# Pair correlations, structure factors and the hole sum rule of the electron gas

## Definitions and results

Electrons of mass $m$ and charge $-e$ move in a uniform neutralising background, in a periodic cube of volume $V$ in $d$ dimensions. The spin label is $s=\uparrow,\downarrow$. Unless stated otherwise, the state has fixed particle numbers $N_s>0$ and is invariant under translations and inversion. The densities are $n_s=N_s/V$ and $n=n_\uparrow+n_\downarrow$, the total number is $N=nV$, and the spin polarisation is $\zeta=(n_\uparrow-n_\downarrow)/n$. Units are SI.

The field operators anticommute, apart from $\{\psi_s(\mathbf r),\psi^\dagger_{s'}(\mathbf r')\}=\delta_{ss'}\delta(\mathbf r-\mathbf r')$, and $\hat n_s=\psi_s^\dagger\psi_s$ is the density operator. The **pair-correlation functions** $g_{ss'}$, taken to be continuous, are defined by

$$n_sn_{s'}\,g_{ss'}(\mathbf r-\mathbf r')=\langle\psi_s^\dagger(\mathbf r)\psi_{s'}^\dagger(\mathbf r')\psi_{s'}(\mathbf r')\psi_s(\mathbf r)\rangle. \tag{1}$$

For wave vectors allowed by the box, the **static structure factors** are

$$S_{ss'}(\mathbf q)=\frac{\langle\rho_s(\mathbf q)\rho_{s'}(-\mathbf q)\rangle}{\sqrt{N_sN_{s'}}},\qquad \rho_s(\mathbf q)=\int d^dr\,[\hat n_s(\mathbf r)-n_s]\,e^{-i\mathbf q\cdot\mathbf r}. \tag{2}$$

Without regard to spin, the pair density is written $n^2g$, and the structure factor is $S=\langle\rho(\mathbf q)\rho(-\mathbf q)\rangle/N$ with $\rho=\rho_\uparrow+\rho_\downarrow$.

**Spin average and contact values.**

$$g=\sum_{ss'}\frac{n_sn_{s'}}{n^2}\,g_{ss'},\qquad g_{ss}(0)=0,\qquad g(0)=\frac{1-\zeta^2}{2}\,g_{\uparrow\downarrow}(0). \tag{3}$$

**Structure factor.**

$$S_{ss'}(\mathbf q)=\delta_{ss'}+\sqrt{n_sn_{s'}}\int d^dr\,[g_{ss'}(\mathbf r)-1]\,e^{-i\mathbf q\cdot\mathbf r}. \tag{4}$$

**Hole normalisation.**

$$n_{s'}\int d^dr\,[g_{ss'}(\mathbf r)-1]=-\delta_{ss'},\qquad n\int d^dr\,[g(\mathbf r)-1]=-1. \tag{5}$$

In the finite box, (5) holds at any temperature, because the numbers $N_s$ are fixed. In the infinite system, where $V\to\infty$ is taken before the integral, it holds at $T=0$ under the premises of Problem 4.

Problems 1 to 4 prove these statements. Problems 5 to 7 work them out for the ideal and the Coulomb gas, and Problem 8 applies them at the density of aluminium.

## Problem 1. Spin average and Pauli principle

Show that $g_{ss'}\ge0$ and prove (3).

**Solution.** The right side of (1) has the form $\langle A^\dagger A\rangle$ with $A=\psi_{s'}(\mathbf r')\psi_s(\mathbf r)$, so it is non-negative. It is the density of ordered pairs with one electron of spin $s$ at $\mathbf r$ and another of spin $s'$ at $\mathbf r'$. Division by $n_s$ shows that $n_{s'}g_{ss'}$ is the mean density of the other spin-$s'$ electrons around a given electron of spin $s$. Its departure from the uniform value, $n_{s'}(g_{ss'}-1)$, is called the hole.

Summing the pair density over both spins gives $n^2g$, which is the first relation of (3). Exchanging the two electrons in (1) gives $g_{\uparrow\downarrow}(\mathbf r)=g_{\downarrow\uparrow}(-\mathbf r)$, and inversion symmetry then makes the two antiparallel functions equal. With $n_{\uparrow,\downarrow}=n(1\pm\zeta)/2$,

$$g=\frac{(1+\zeta)^2}{4}\,g_{\uparrow\uparrow}+\frac{(1-\zeta)^2}{4}\,g_{\downarrow\downarrow}+\frac{1-\zeta^2}{2}\,g_{\uparrow\downarrow}. \tag{6}$$

For $s=s'$ and $\mathbf r=\mathbf r'$ the operator $A$ is $\psi_s(\mathbf r)^2$, which vanishes because the field anticommutes with itself. Hence $g_{ss}(0)=0$, whatever the interaction. At the origin the first two terms of (6) drop out, and the third gives the last relation of (3).

## Problem 2. From pair correlations to structure factors

Prove (4), find its spin-summed form, and show that $S_{ss'}$ is a positive semidefinite matrix.

**Solution.** In the product of two density operators, move the annihilation operators to the right:

$$\hat n_s(\mathbf r)\hat n_{s'}(\mathbf r')=\psi_s^\dagger(\mathbf r)\psi_{s'}^\dagger(\mathbf r')\psi_{s'}(\mathbf r')\psi_s(\mathbf r)+\delta_{ss'}\delta(\mathbf r-\mathbf r')\,\hat n_s(\mathbf r).$$

The last term pairs each electron with itself. Taking the expectation value and subtracting $n_sn_{s'}$ gives the covariance of the densities,

$$\langle\hat n_s(\mathbf r)\hat n_{s'}(\mathbf r')\rangle-n_sn_{s'}=n_s\delta_{ss'}\delta(\mathbf r-\mathbf r')+n_sn_{s'}[g_{ss'}(\mathbf r-\mathbf r')-1].$$

Multiply by $e^{-i\mathbf q\cdot(\mathbf r-\mathbf r')}$ and integrate over both positions. The left side becomes $\langle\rho_s(\mathbf q)\rho_{s'}(-\mathbf q)\rangle$. The right side depends on the separation alone, so one integration gives a factor $V$. Division by $\sqrt{N_sN_{s'}}=V\sqrt{n_sn_{s'}}$ yields (4). No step required sharp particle numbers, so (4) also holds when the $N_s$ are mean values.

Summing over the spins and using (3),

$$S(\mathbf q)=\sum_{ss'}\frac{\sqrt{n_sn_{s'}}}{n}\,S_{ss'}(\mathbf q)=1+n\int d^dr\,[g(\mathbf r)-1]\,e^{-i\mathbf q\cdot\mathbf r}. \tag{7}$$

By (4) and inversion symmetry, the matrix $S_{ss'}$ is real and symmetric. Since $\rho_s(\mathbf q)=\rho_s(-\mathbf q)^\dagger$, any coefficients $c_s$ give

$$\sum_{ss'}c_s^*c_{s'}S_{ss'}=\langle B^\dagger B\rangle\ge0,\qquad B=\sum_s\frac{c_s\,\rho_s(-\mathbf q)}{\sqrt{N_s}}.$$

The matrix is therefore positive semidefinite, which means

$$S_{ss}\ge0,\qquad S_{\uparrow\downarrow}^2\le S_{\uparrow\uparrow}S_{\downarrow\downarrow}. \tag{8}$$

## Problem 3. Counting electrons in the box

Prove (5) for finite $V$. Show that this proof does not by itself settle the infinite system.

**Solution.** At $\mathbf q=0$ the operator in (2) is $\rho_s(0)=\hat N_s-N_s$, where $\hat N_s$ is the number operator. Thus $S_{ss'}(0)$ is the covariance of the particle numbers divided by $\sqrt{N_sN_{s'}}$. It vanishes in any state, pure or mixed, in which both numbers are fixed. Equation (4) then reads

$$\sqrt{n_sn_{s'}}\int d^dr\,(g_{ss'}-1)=-\delta_{ss'}.$$

For equal spins the prefactor is $n_s$. For opposite spins the integral is zero, so its prefactor may be replaced by $n_{s'}$. This is the first relation of (5). It expresses that a given electron of spin $s$ has $N_{s'}-\delta_{ss'}$ partners of spin $s'$. Weighting by the spin fractions gives the second:

$$n\int d^dr\,(g-1)=\sum_s\frac{n_s}{n}\sum_{s'}n_{s'}\int d^dr\,(g_{ss'}-1)=-\sum_s\frac{n_s}{n}=-1.$$

The total hole thus corresponds to one missing electron, of the same spin as the electron at its centre. Electrons of opposite spin can be rearranged, but their net deficit is zero.

Now suppose that $g_{ss'}-1$ contains a part $-c/N_{s'}$ spread evenly over the box, with $c$ independent of $V$. This part contributes $-c$ to the left side of (5), yet it vanishes at each fixed $\mathbf r$ as $V\to\infty$. Counting does not exclude such a part. The normalisation in the infinite system is decided instead by the limit of $S_{ss'}(\mathbf q)$ as $q\to0$, taken after $V\to\infty$.

## Problem 4. The infinite system at zero temperature

Take the following premises.

1. The Hamiltonian $H$ is the kinetic energy plus a spin-independent function of the positions. The state $|0\rangle$ is its nondegenerate ground state for the given $N_\uparrow$ and $N_\downarrow$.
2. As $V\to\infty$ at fixed densities, $g_{ss'}(\mathbf r)$ and $S_{ss'}(\mathbf q\ne0)$ have limits that are related by (4), and $g_{ss'}-1$ is absolutely integrable.
3. In that limit $q^2\chi_s(\mathbf q)\to0$ as $q\to0$. Here $\chi_s$ is the static response, defined by $\delta n_s(\mathbf q)=-\chi_s(\mathbf q)U_s(\mathbf q)$ for a weak external potential energy $U_s$ acting on spin $s$. A bounded response satisfies this premise.

Prove the inequality

$$S_{ss}(\mathbf q)^2\le\frac{\hbar^2q^2}{4m\,n_s}\,\chi_s(\mathbf q)\qquad(\mathbf q\ne0), \tag{9}$$

and deduce (5).

**Solution.** For the excited states $|k\rangle$ define the energies $\Delta_k=E_k-E_0>0$ and the weights $w_k=|\langle k|\rho_s(-\mathbf q)|0\rangle|^2$. The ground state carries no weight, since $\langle\rho_s(\mathbf q)\rangle=0$. Completeness gives

$$\sum_kw_k=N_sS_{ss}(\mathbf q).$$

The interaction commutes with $\rho_s$. For the kinetic energy $\hat t$ of one electron and a function $\phi$ of its position, $[\phi^*,[\hat t,\phi]]=\hbar^2|\nabla\phi|^2/m$. Setting $\phi=e^{i\mathbf q\cdot\mathbf r}$ and summing over the electrons of spin $s$,

$$[\rho_s(\mathbf q),[H,\rho_s(-\mathbf q)]]=\frac{N_s\hbar^2q^2}{m}.$$

The ground-state expectation of the left side is $2\sum_kw_k\Delta_k$, because $\mathbf q$ and $-\mathbf q$ contribute equally by inversion symmetry. This gives the f-sum rule. First-order perturbation theory in $U_s$, with the same two contributions, gives $V\delta n_s=-2U_s\sum_kw_k/\Delta_k$. Hence

$$\sum_kw_k\Delta_k=\frac{N_s\hbar^2q^2}{2m},\qquad \sum_k\frac{w_k}{\Delta_k}=\frac{V\chi_s}{2}.$$

By the Cauchy–Schwarz inequality, $(\sum_kw_k)^2$ is at most the product of these two sums. Division by $N_s^2$ gives (9).

Premise 3 now forces $S_{ss}\to0$ as $q\to0$, and (8) forces $S_{\uparrow\downarrow}\to0$ with it. By premise 2 the Fourier integral in (4) is continuous at $\mathbf q=0$. Its value there is fixed by these limits, and the algebra of Problem 3 gives (5) for the infinite system.

## Problem 5. The exchange hole of the ideal gas

For non-interacting electrons in three dimensions at $T=0$, let $k_s=(6\pi^2n_s)^{1/3}$, $x=k_sr$ and $p=q/k_s$. Show that $g_{\uparrow\downarrow}=1$, $S_{\uparrow\downarrow}=0$ and

$$g_{ss}=1-\left[\frac{3j_1(x)}{x}\right]^2,\qquad S_{ss}=S_0(p)=\begin{cases}\dfrac{3p}{4}-\dfrac{p^3}{16},&p\le2,\\ 1,&p\ge2.\end{cases} \tag{10}$$

The spherical Bessel functions are $j_0=\sin x/x$ and $j_1=(\sin x-x\cos x)/x^2$. Find the number of electrons missing within a radius $R$.

**Solution.** Let the plane waves have occupations $f_s(\mathbf k)$. Wick's theorem factorises (1) into a direct term and an exchange term, the latter for equal spins:

$$g_{ss'}=1-\delta_{ss'}\frac{|\gamma_s(\mathbf r)|^2}{n_s^2},\qquad \gamma_s(\mathbf r)=\int\frac{d^3k}{(2\pi)^3}\,f_s(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}.$$

For the filled Fermi sphere, $\gamma_s/n_s=3\int_0^1u^2j_0(ux)\,du=3j_1(x)/x$. This tends to 1 at the origin, so $g_{ss}(0)=0$, and (3) gives $g(0)=(1-\zeta^2)/2$.

Inserting $g_{ss}$ in (4) and using the convolution theorem,

$$S_{ss}(\mathbf q)=1-\frac1{n_s}\int\frac{d^3k}{(2\pi)^3}\,f_s(\mathbf k)f_s(\mathbf k+\mathbf q). \tag{11}$$

The subtracted term is the fraction of a Fermi sphere that overlaps a copy displaced by $\mathbf q$. It is zero for $p\ge2$. For $p\le2$ the overlap consists of two spherical caps, and the fraction is

$$\frac32\int_{p/2}^1(1-u^2)\,du=1-\frac{3p}{4}+\frac{p^3}{16}.$$

This proves (10).

With $X=k_sR$ and $4\pi n_sr^2dr=(2/3\pi)\,x^2dx$, the number of missing electrons is $Q_{\mathrm x}=(6/\pi)\int_0^Xj_1^2\,dx$. The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ give

$$\frac{d}{dx}\left[x(j_0^2+j_1^2)\right]=j_0^2-3j_1^2.$$

Integration by parts gives $\int_0^Xj_0^2\,dx=\mathrm{Si}(2X)-Xj_0(X)^2$, where $\mathrm{Si}$ is the sine integral. Therefore

$$Q_{\mathrm x}(X)=\frac2\pi\left\{\mathrm{Si}(2X)-X\left[2j_0(X)^2+j_1(X)^2\right]\right\}. \tag{12}$$

For large $X$, up to terms of order $X^{-2}$, the sine integral is $\pi/2-\cos(2X)/2X$ and the subtracted term is $(3-\cos2X)/2X$. The oscillations cancel at this order, leaving

$$Q_{\mathrm x}=1-\frac{3}{\pi X}+O(X^{-2}). \tag{13}$$

The limit is one electron, as (5) requires.

## Problem 6. The role of temperature

Show that the hole of the infinite ideal gas holds less than one electron at $T>0$. Use the grand canonical ensemble with chemical potentials $\mu_s$.

**Solution.** Wick's theorem holds in this ensemble, so (11) applies with the Fermi function $f_s$. Since $n_s=\int f_s\,d^3k/(2\pi)^3$ and $f_s(1-f_s)=k_BT\,\partial f_s/\partial\mu_s$,

$$S_{ss}(0)=\frac1{n_s}\int\frac{d^3k}{(2\pi)^3}\,f_s(1-f_s)=\frac{k_BT}{n_s}\frac{\partial n_s}{\partial\mu_s}.$$

This is positive, because $0<f_s<1$. By (4) the number of missing electrons is $1-S_{ss}(0)$, which is less than one. The condition $T=0$ therefore cannot be dropped from the statement of (5) for the infinite system.

## Problem 7. The constraint from Coulomb screening

Consider the three-dimensional Coulomb gas with $\zeta=0$ under premises 1 and 2. Let $\chi(q)$ be the static response of the total density, with the sign convention of premise 3, and define the dielectric function by $1/\epsilon(q)=1-e^2\chi(q)/\varepsilon_0q^2$. Show that

$$S(q)\le\frac{\hbar q^2}{2m\omega_p}\sqrt{1-\frac1{\epsilon(q)}},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}. \tag{14}$$

Take perfect screening, $1/\epsilon\to0$ as $q\to0$, as a further premise, and find what it requires of $S_{\uparrow\downarrow}$.

**Solution.** The proof of (9) carries over with $\rho$, $n$ and $\chi$ in place of $\rho_s$, $n_s$ and $\chi_s$, so that $S^2\le\hbar^2q^2\chi/4mn$. Substituting $\chi=(\varepsilon_0q^2/e^2)(1-1/\epsilon)$ and taking the square root gives (14).

For $\zeta=0$ both spins have the Fermi wave number $k_F=(3\pi^2n)^{1/3}$. With $E_F=\hbar^2k_F^2/2m$ and $p=q/k_F$, perfect screening makes the leading term of the bound

$$\lambda p^2,\qquad \lambda=\frac{E_F}{\hbar\omega_p}.$$

The nondegenerate ground state is symmetric under spin reversal, so (7) becomes $S=S_{\uparrow\uparrow}+S_{\uparrow\downarrow}$. As $S$ is non-negative and bounded by a quadratic, it has no term linear in $p$. A linear term in $S_{\uparrow\uparrow}$ must be cancelled by an opposite one in $S_{\uparrow\downarrow}$. The ideal-gas functions (10) satisfy the hole normalisation but violate this stronger condition.

## Problem 8. The electron gas at the density of aluminium

Represent aluminium by an unpolarised uniform gas at $T=0$ with the given density parameter $r_s$ = 2.07. It is defined by $4\pi r_0^3n/3=1$ and $r_0=r_sa_0$, where $a_0$ is the Bohr radius. Describe the correlations by a model with three assumptions:

- the parallel-spin functions keep the form (10);
- the antiparallel structure factor is $S_{\uparrow\downarrow}=-Cp\,e^{-\beta^2p^2}$;
- the contact value is $g_{\uparrow\downarrow}(0)=g_0$, with the assumed parameter $g_0$ = 0.4.

Determine $C$ and $\beta$, verify (5) and (8), and find $g(0)$ and the distribution of the hole. Results that depend on these assumptions are properties of the model.

**Solution.** *Scales.* The density parameter gives $r_0$ = 1.10 Å, $n$ = 1.82 × 10²³ cm⁻³ and $k_F$ = 1.75 Å⁻¹. The energies are $E_F$ = 11.7 eV and $\hbar\omega_p$ = 15.8 eV, so that $\lambda$ = 0.739.

*Parameters.* Problem 7 requires the linear term of $S_0$ to be cancelled, which fixes $C=3/4$. The total structure factor then starts as $(3\beta^2/4-1/16)p^3$ and obeys (14) as $p\to0$. Inverting the Fourier transform (4), with $k_F^3/2\pi^2n_s=3$ and $x=k_Fr$, gives

$$g_{\uparrow\downarrow}-1=3\int_0^\infty p^2S_{\uparrow\downarrow}(p)\,j_0(px)\,dp=-\frac94\int_0^\infty p^3e^{-\beta^2p^2}j_0(px)\,dp. \tag{15}$$

At $x=0$ this reads $1-g_0=9/8\beta^4$, so $\beta$ = 1.17. By (3), the spin-averaged contact value is $g(0)=g_0/2$ = 0.20, against $1/2$ for the ideal gas.

*Positivity.* Since $|j_0|\le1$, equation (15) gives $g_{\uparrow\downarrow}\ge g_0>0$. Condition (8) is $|S_{\uparrow\downarrow}|\le S_0$, which for $p\le2$ means

$$e^{-\beta^2p^2}\le1-\frac{p^2}{12}.$$

As functions of $p^2$, the left side is convex and the right side linear, and they agree at $p=0$. It therefore suffices to check $p=2$, where $e^{-4\beta^2}$ = 0.0042 is below $2/3$. For $p\ge2$, $S_0=1$ while $|S_{\uparrow\downarrow}|$ decreases, because $8\beta^2>1$. Condition (8) thus holds at every $p$.

*Shape of the antiparallel hole.* Expand $j_0$ in (15) and integrate term by term with $\int_0^\infty p^{2k+3}e^{-\beta^2p^2}dp=(k+1)!/2\beta^{2k+4}$. The result is the series of Kummer's function $M(a,b,z)={}_1F_1(a;b;z)$:

$$g_{\uparrow\downarrow}=1-(1-g_0)\,M\!\left(2,\tfrac32,-\frac{x^2}{4\beta^2}\right).$$

A second termwise integration gives the number of opposite-spin electrons missing within the radius $R=X/k_F$,

$$Q_{\mathrm c}(X)=\frac{2}{3\pi}\int_0^Xx^2(1-g_{\uparrow\downarrow})\,dx=\frac{2(1-g_0)}{9\pi}\,X^3\,M\!\left(2,\tfrac52,-\frac{X^2}{4\beta^2}\right). \tag{16}$$

*Normalisation.* For large positive $z$, $M(a,b,-z)\simeq\Gamma(b)\,z^{-a}/\Gamma(b-a)$. With $1-g_0=9/8\beta^4$ this gives

$$g_{\uparrow\downarrow}-1\simeq\frac{9}{2x^4},\qquad Q_{\mathrm c}\simeq\frac{3}{\pi X}.$$

The antiparallel hole is absolutely integrable and its net content is zero: the electrons removed near the origin reappear as an excess farther out. The parallel hole holds one electron by (13), so both parts of (5) are satisfied. Moreover, the $1/X$ terms of $Q_{\mathrm x}$ and $Q_{\mathrm c}$ cancel in the sum, whatever the value of $g_0$. This is the real-space counterpart of the cancellation of the linear terms in $S$.

*Distribution of the hole.* Equations (12) and (16), with $k_Fr_0=(9\pi/4)^{1/3}$ = 1.92, give the following numbers of missing electrons.

| $R/r_0$ | $R$ (Å) | Parallel, $Q_{\mathrm x}$ | Antiparallel, $Q_{\mathrm c}$ | Total |
|---|---|---|---|---|
| 1 | 1.10 | 0.322 | 0.177 | 0.500 |
| 2 | 2.19 | 0.780 | 0.343 | 1.123 |
| 4 | 4.38 | 0.877 | 0.140 | 1.017 |
| 8 | 8.76 | 0.936 | 0.064 | 1.000 |
| $\infty$ | $\infty$ | 1 | 0 | 1 |

The sum rule fixes the limit of the total and does not bound it at finite radius; in this model it exceeds one at $R=2r_0$.

The total overshoots one electron and then settles quickly at that value, while $Q_{\mathrm x}$ creeps up to one from below and $Q_{\mathrm c}$ passes through a maximum before falling slowly towards zero. The curves show (12), (16) and their sum against $R/r_0$, for the unpolarised gas with $g_0$ = 0.4. The sum reaches its limit sooner than either part because their $1/X$ tails cancel.

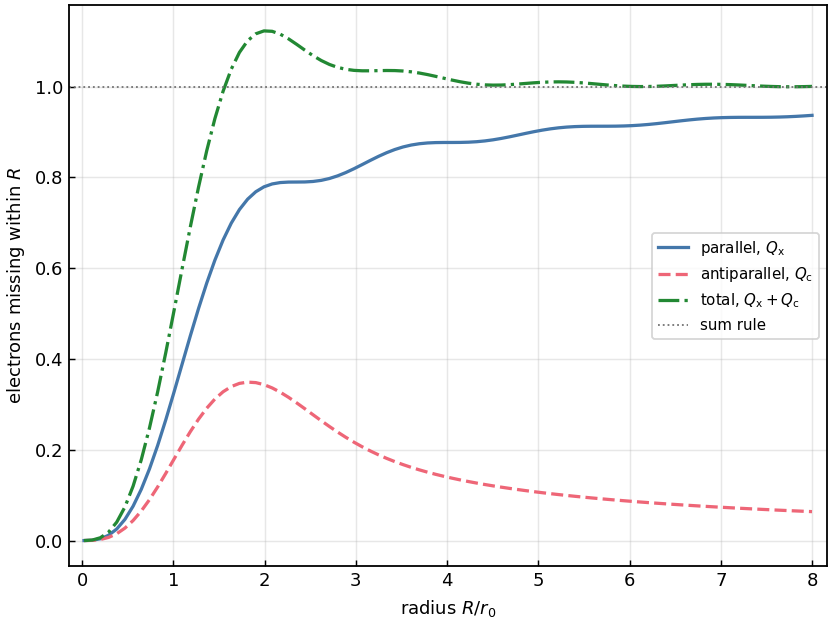

Half an electron is missing within $R$ = 1.38 Å for exchange alone, and within the smaller radius $R$ = 1.10 Å when the antiparallel hole is included. At the density of aluminium, the model's correlations thus lower the contact value from $1/2$ to 0.20 and draw the hole inward, while its total content remains one electron.